Question: How do I differentiate e^A when A and dA do not commute, and what does that do to the transverse susceptibility of Ni²⁺?

I am modelling an isolated Ni²⁺ impurity in a gate oxide as a spin S = 1 with an axial zero-field splitting, H = D S_z² with D > 0 (spin in units of ħ). A field B along x adds gμ_B B S_x. I differentiated the partition function twice with the rule d e^A = e^A dA and found a zero-field susceptibility per ion of g²μ_B²⟨S_x²⟩/(k_B T). The ground state has S_z = 0 and ⟨S_x²⟩ = 1, so my expression diverges as T → 0. Yet second-order perturbation theory lowers the ground level by g²μ_B²B²/D, which gives the finite susceptibility 2g²μ_B²/D.

What is the correct derivative of a matrix exponential, and what does it give for the first two derivatives of the free energy? I would like two independent derivations, with the assumptions of each.

Answer

The faulty step is d e^A = e^A dA. The correct derivative inserts dA at every position inside the exponential and averages over the position. In the susceptibility this replaces ⟨S_x²⟩ by the average of a correlation function over imaginary time, which removes your divergence.

CONVENTIONS AND RESULTS

All operators are complex N × N matrices, I is the identity, and ‖·‖ is the operator norm, for which ‖XY‖ ≤ ‖X‖‖Y‖. The exponential is defined by its power series, so ‖e^X‖ ≤ e^‖X‖. The matrix A(λ) is a continuously differentiable function of a real parameter λ, a prime means d/dλ, and dA = A′ dλ. Then

  d e^A = ∫₀¹ e^(uA) dA e^((1−u)A) du.   (1)

If A is diagonalisable with eigenvalues a_j, the matrix elements in its eigenbasis are

  (d e^A)_jk = w(a_j, a_k) (dA)_jk,   (2)

with w(a, b) = (e^a − e^b)/(a − b) for a ≠ b and w(a, a) = e^a. The basis is that of A at the given λ and is held fixed during the differentiation. Further,

  d ln det e^A = Tr dA,   (3)

where d ln det M means (d det M)/det M, so that no branch of the logarithm has to be chosen.

For the thermodynamics, let H_λ = H + λV with H and V Hermitian and independent of λ, and hold β = 1/(k_B T) fixed, positive and finite. Define

  Z = Tr e^(−βH_λ),  F = −(1/β) ln Z,
  ⟨X⟩ = Tr(e^(−βH_λ) X)/Z,
  V(τ) = e^(τH_λ) V e^(−τH_λ).

The imaginary time τ has the dimension of an inverse energy. With all averages taken at the same λ as the derivatives,

  dF/dλ = ⟨V⟩,   (4)

  d²F/dλ² = −K,  K = ∫₀^β [⟨V(τ)V⟩ − ⟨V⟩²] dτ.   (5)

K is the Kubo static susceptibility. In an orthonormal eigenbasis of H_λ, with energies E_j and populations p_j = e^(−βE_j)/Z, it reads

  K = Σ_jk |V_jk|² q_jk − β⟨V⟩²,   (6)

where q_jk = (p_k − p_j)/(E_j − E_k) for E_j ≠ E_k and q_jk = βp_j for E_j = E_k. The sum runs over all ordered pairs, including j = k.

ROUTE 1: A DIFFERENTIAL EQUATION IN AN AUXILIARY VARIABLE

Step 1. The difference of two exponentials.

For a fixed matrix X, termwise differentiation of the series gives (d/du) e^(uX) = X e^(uX) = e^(uX) X. Take two matrices A and C and form

  Y(u) = e^(uC) e^((1−u)A),

which runs from Y(0) = e^A to Y(1) = e^C. In the product rule, put the factor C to the right of its exponential and the factor −A to the left of its own:

  dY/du = e^(uC) (C − A) e^((1−u)A).

Integration from 0 to 1 gives

  e^C − e^A = ∫₀¹ e^(uC) (C − A) e^((1−u)A) du.   (7)

Step 2. The limit.

Let c be the larger of ‖A‖ and ‖C‖. The norm of the integrand in (7) is at most e^(uc) ‖C − A‖ e^((1−u)c), so

  ‖e^C − e^A‖ ≤ e^c ‖C − A‖.   (8)

Applied to uC and uA, this shows that e^(uC) tends to e^(uA) uniformly on 0 ≤ u ≤ 1 as C tends to A. Now set A = A(λ) and C = A(λ + h) in (7), divide by h and let h → 0. The quotient (C − A)/h tends to A′, the integrand converges uniformly, and the limit may be taken under the integral. This proves (1). If dA commutes with A, the integrand is independent of u and equals e^A dA, which is the rule you used.

Step 3. The weights.

In an eigenbasis of A the exponentials are diagonal, so the jk element of the integrand in (1) is e^(ua_j) (dA)_jk e^((1−u)a_k). For a ≠ b,

  ∫₀¹ e^(ua + (1−u)b) du = e^b (e^(a−b) − 1)/(a − b) = (e^a − e^b)/(a − b).   (9)

For a = b the integrand is the constant e^a. This proves (2).

Step 4. The determinant.

Jacobi's formula for an invertible matrix is d ln det M = Tr(M⁻¹ dM). The matrix M = e^A has the inverse e^(−A), so (1) and the cyclic property of the trace give

  d ln det e^A = ∫₀¹ Tr[e^((1−u)A) e^(−A) e^(uA) dA] du.

The three exponentials commute and multiply to I. The integrand is therefore Tr dA, which proves (3).

Step 5. The first derivative of F.

Put A = −βH_λ, so that A′ = −βV, and substitute τ = (1 − u)β in (1):

  (d/dλ) e^(−βH_λ) = −∫₀^β e^(−(β−τ)H_λ) V e^(−τH_λ) dτ
         = −e^(−βH_λ) ∫₀^β V(τ) dτ.   (10)

Under the trace the two exponentials in the first integral join into e^(−βH_λ), and the integrand no longer depends on τ:

  Z′ = −β Tr(e^(−βH_λ) V) = −βZ⟨V⟩.   (11)

Hence F′ = −Z′/(βZ) = ⟨V⟩, which is (4). The rule d e^A = e^A dA gives the same trace, so your first derivative was correct.

Step 6. The second derivative of F.

Differentiate ⟨V⟩ = Tr(e^(−βH_λ) V)/Z, using (10) for the numerator and (11) for the denominator:

  F″ = −∫₀^β ⟨V(τ)V⟩ dτ − ⟨V⟩ Z′/Z
    = −∫₀^β ⟨V(τ)V⟩ dτ + β⟨V⟩².

Since β⟨V⟩² is the integral of the constant ⟨V⟩² from 0 to β, this is (5). A second V now stands between the exponentials in the trace, and cycling no longer joins them. Your calculation went wrong here, because it replaced V(τ) by V.

Inserting the eigenstates of H_λ, with V_kj the complex conjugate of V_jk, gives

  ⟨V(τ)V⟩ = Σ_jk p_j e^(τ(E_j − E_k)) |V_jk|².   (12)

Because p_j e^(β(E_j − E_k)) = p_k, the τ integral of the coefficient of |V_jk|² is (p_k − p_j)/(E_j − E_k) for unequal energies. For equal energies it is βp_j. This proves (6).

ROUTE 2: THE RESOLVENT AND THE RESIDUE THEOREM

This route starts again from the power series. It reaches the eigenbasis forms (2) and (6) first and obtains the integrals (1) and (5) from them.

Step 1. The exponential as a contour integral.

Let R(z) = (zI − A)⁻¹, and let ∮ run counterclockwise round a circle |z| = r with r > ‖A‖. On this circle the geometric series R(z) = Σ_n Aⁿ/z^(n+1), with n = 0, 1, 2, …, converges uniformly and may be integrated term by term. The residue of e^z/z^(n+1) at the origin is 1/n!, so

  e^A = (1/2πi) ∮ e^z R(z) dz.   (13)

Step 2. The derivative of the resolvent.

By continuity, ‖A(λ)‖ stays below r in a small interval of λ, and one circle serves for that whole interval. On the circle the entries of R are rational functions of the entries of A with a nonzero denominator, so R is continuously differentiable in λ. Differentiating (zI − A)R = I gives −dA R + (zI − A) dR = 0, that is, dR = R dA R. The contour is compact, so (13) may be differentiated under the integral:

  d e^A = (1/2πi) ∮ e^z R(z) dA R(z) dz.   (14)

Step 3. The weights as residues.

If A is diagonalisable, R(z) is diagonal in the same basis, with entries 1/(z − a_j). All eigenvalues lie inside the circle because |a_j| ≤ ‖A‖. Thus

  (d e^A)_jk = (dA)_jk (1/2πi) ∮ e^z dz/[(z − a_j)(z − a_k)].   (15)

For a_j ≠ a_k there are two simple poles, with residues e^(a_j)/(a_j − a_k) and e^(a_k)/(a_k − a_j). For a_j = a_k there is one double pole, whose residue is the derivative of e^z at that point, e^(a_j). In both cases the sum of residues is w(a_j, a_k), which proves (2).

Step 4. The form without a basis.

The difference quotient of a function between b and a is the mean of its derivative along the straight segment joining them. The derivative of e^z is e^z, so w(a, b) is the mean of e^(ua + (1−u)b) over 0 ≤ u ≤ 1. The right sides of (1) and (14) therefore have the same matrix elements whenever A is diagonalisable.

For general A, use Schur's theorem: A = UΘU† with U unitary and Θ upper triangular, the eigenvalues standing on the diagonal of Θ. Arbitrarily small changes of that diagonal make the eigenvalues distinct, so A is a limit of diagonalisable matrices. With dA held fixed, the right sides of (1) and (14) are both continuous in A. They agree along the approximating sequence and hence in the limit, which proves (1) for every A.

Step 5. The determinant.

Every power Θⁿ is upper triangular with diagonal entries a_jⁿ. Hence e^Θ is upper triangular with diagonal entries e^(a_j), and e^A = U e^Θ U† has the determinant

  det e^A = Π_j e^(a_j) = e^(Tr A).

Differentiating and dividing by det e^A proves (3).

Step 6. The first derivative of F.

Let G(z) = (zI − H_λ)⁻¹ and take a circle of radius greater than ‖H_λ‖. The argument of step 1, with e^(−βz) in place of e^z, gives

  e^(−βH_λ) = (1/2πi) ∮ e^(−βz) G(z) dz.   (16)

As in step 2, G′ = GVG, while ∂G/∂z = −G². The cyclic property of the trace then gives

  (Tr G)′ = Tr(VG²) = −(∂/∂z) Tr(VG).

Take the trace of (16), differentiate with respect to λ and integrate by parts in z. A closed contour leaves no boundary term, so

  Z′ = −β (1/2πi) ∮ e^(−βz) Tr(VG) dz.   (17)

By (16) the right side is −β Tr(V e^(−βH_λ)) = −βZ⟨V⟩, and F′ = −Z′/(βZ) gives (4).

Step 7. The second derivative of F.

Differentiate (17) once more. The trace becomes Tr(VGVG), which in the eigenbasis of H_λ is Σ_jk |V_jk|²/[(z − E_j)(z − E_k)]. For unequal energies the residues of e^(−βz)/[(z − E_j)(z − E_k)] add up to

  (e^(−βE_j) − e^(−βE_k))/(E_j − E_k) = −Z q_jk.

For equal energies the double pole gives −β e^(−βE_j), which is again −Z q_jk. Therefore

  Z″ = βZ Σ_jk |V_jk|² q_jk,   (18)

  F″ = −Z″/(βZ) + (Z′/Z)²/β = −Σ_jk |V_jk|² q_jk + β⟨V⟩².

So −F″ equals the right side of (6). Finally, q_jk is the integral of p_j e^(τ(E_j − E_k)) over 0 ≤ τ ≤ β, and e^(τ(E_j − E_k)) V_jk is the jk element of V(τ). The double sum is thus the integral of Σ_jk p_j V(τ)_jk V_kj = ⟨V(τ)V⟩, which proves (5).

WHAT EACH ROUTE ASSUMES

Both routes take A(λ) to be continuously differentiable. For (4) to (6), both take the Hamiltonian to be Hermitian and linear in λ, with the system in canonical equilibrium at the same temperature for every λ. K is therefore an isothermal susceptibility. Neither route requires commuting matrices, nondegenerate levels or small λ.

Route 1 rests on the differential equation of the exponential, the fundamental theorem of calculus and the norm inequality. Its proof of (1) uses no eigenvalues and no finite dimension. It therefore holds unchanged for bounded operators on a Hilbert space, provided A(λ) is differentiable in the operator norm. Finite dimension enters afterwards: it makes the determinant and the traces exist, and it lets the trace be cycled and exchanged with derivatives and integrals. In infinite dimension a bounded Hamiltonian obeys e^(−βH_λ) ≥ e^(−β‖H_λ‖) I, so that Z is infinite. A finite Z then requires an unbounded Hamiltonian, which lies outside the premises of (8).

Route 2 rests on a fixed contour that encloses the spectrum for all nearby λ, and on the analyticity of the scalar function under the integral. Its steps 1 to 3 use no other property of e^z. For any entire function f they give the weights (f(a) − f(b))/(a − b), with the derivative of f at a when b = a. The exponential is singled out in step 4, where it has to equal its own derivative. Finite dimension enters this route before (1) is reached, through the eigenbasis and Schur's theorem.

Route 2 differentiates the resolvent and never an eigenvalue, so it does not assume that the eigenvalues are differentiable. For example, let A(λ) have the rows (0, 1) and (λ, 0). Its eigenvalues ±√λ have no derivative at λ = 0, and J = A(0) is not diagonalisable. Write X = A′. Then J² = 0, JX + XJ = I and JXJ = J, so (1) gives the derivative at λ = 0 as

  ∫₀¹ (I + uJ) X (I + (1−u)J) du = X + I/2 + J/6.

The power series, with A² = λI, gives e^A = (1 + λ/2 + …) I + (1 + λ/6 + …)(J + λX), whose derivative at λ = 0 is the same matrix.

WHEN THE EQUAL-TIME FORMULA HOLDS

Put y_jk = β(E_j − E_k)/2. Then (p_k − p_j)/(p_k + p_j) = tanh y_jk, and the weights in (6) become

  q_jk = (β/2)(p_j + p_k) (tanh y_jk)/y_jk,   (19)

where (tanh y)/y is read as 1 at y = 0. With δV = V − ⟨V⟩I, the subtraction in (6) is absorbed into the diagonal terms, and K = Σ_jk |δV_jk|² q_jk. The same sum without the factors (tanh y_jk)/y_jk equals β⟨δV²⟩. Since 0 < (tanh y)/y < 1 for real y ≠ 0,

  0 ≤ K ≤ β⟨δV²⟩.   (20)

The left inequality makes F a concave function of λ. All populations are positive, so the right one is an equality if V has no elements between levels of different energy, and is strict otherwise. Your equal-time formula is thus correct when V commutes with H_λ, and too large when it does not.

THE Ni²⁺ ION

Take your spin-1 model, H = D S_z², with an isotropic g factor, and set λ = B and V = gμ_B S_x. The magnetic moment is m_x = −gμ_B S_x, so (4) gives ⟨m_x⟩ = −∂F/∂B. Define the susceptibility per ion as χ⊥ = ∂⟨m_x⟩/∂B at B = 0. By (5), χ⊥ = K.

At zero field the S_z eigenstate |0⟩ has energy 0, and |+1⟩ and |−1⟩ have energy D. With x = βD,

  Z₀ = 1 + 2e^(−x),  p₀ = 1/Z₀,  p₁ = e^(−x)/Z₀,

where p₁ is the population of each upper state. The nonzero elements of S_x are ⟨±1|S_x|0⟩ = ⟨0|S_x|±1⟩ = 1/√2. Hence ⟨S_x⟩ = 0, and (12) becomes

  ⟨S_x(τ)S_x⟩ = p₀ e^(−τD) + p₁ e^(τD).   (21)

Each of the two terms integrates over 0 ≤ τ ≤ β to (p₀ − p₁)/D, so

  χ⊥ = (2g²μ_B²/D) (1 − e^(−x))/(1 + 2e^(−x)).   (22)

As T → 0 this tends to 2g²μ_B²/D, your perturbative value. As x → 0 it approaches the Curie law 2g²μ_B²/(3k_B T).

Your expression, χ_eq = βg²μ_B²(p₀ + p₁), takes the τ = 0 value of (21) for the whole interval. Every nonzero element of S_x bridges the same gap D, so a single factor from (19) corrects it:

  χ⊥/χ_eq = tanh(x/2)/(x/2).   (23)

For large x this factor approaches 2k_B T/D, which cancels the 1/T divergence.

For a field along z the perturbation gμ_B S_z commutes with H. The equal-time formula then holds, with ⟨S_z⟩ = 0 and ⟨S_z²⟩ = 2p₁:

  χ∥ = 2βg²μ_B² e^(−x)/(1 + 2e^(−x)).   (24)

Direct diagonalisation confirms (22). S_x annihilates (|+1⟩ − |−1⟩)/√2, whose energy stays at D. It couples |0⟩ to (|+1⟩ + |−1⟩)/√2 with matrix element 1. With ε = gμ_B B, this 2 × 2 block has the eigenvalues

  E± = D/2 ± √(D²/4 + ε²).   (25)

To second order in ε they are D + ε²/D and −ε²/D. It follows that

  Z = Z₀ + (βε²/D)(1 − e^(−x)) + O(ε⁴),
  F = −(1/β) ln Z₀ − ε²(1 − e^(−x))/(DZ₀) + O(ε⁴),

and −∂²F/∂B² at B = 0 reproduces (22).

For numbers, take the assumed model parameters D/k_B = 6 K and g = 2.2. The susceptibilities of this model, in Bohr magnetons per tesla and per ion, are:

  T = 1 K:  χ⊥ = 1.08,  χ_eq = 3.24,  χ∥ = 0.0160
  T = 3 K:  χ⊥ = 0.737,  χ_eq = 0.968,  χ∥ = 0.231
  T = 6 K:  χ⊥ = 0.395,  χ_eq = 0.427,  χ∥ = 0.230
  T = 30 K:  χ⊥ = 0.0745,  χ_eq = 0.0747,  χ∥ = 0.0673

The equal-time formula exceeds χ⊥ by 0.33 % at 30 K and by a factor of 3.01 at 1 K. As T → 0 it grows without bound, while χ∥ tends to zero and χ⊥ tends to 1.08 Bohr magnetons per tesla.

The step from χ_eq to χ⊥, the factor (23), matters once k_B T falls below D, as the plot of the three susceptibilities against temperature shows for D/k_B = 6 K and g = 2.2. Well above that temperature all three approach the same Curie law. Below it χ_eq keeps rising as 1/T, whereas χ⊥ levels off at the perturbative value 2g²μ_B²/D and χ∥ passes through a maximum and falls to zero as the states |±1⟩ empty.

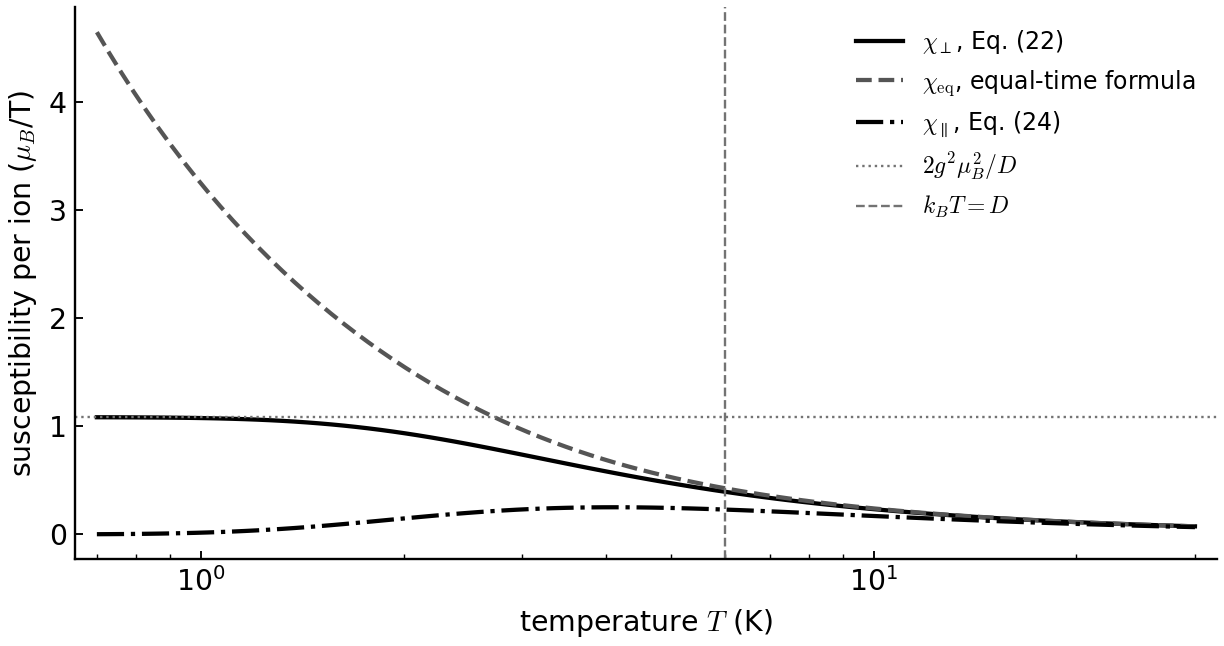

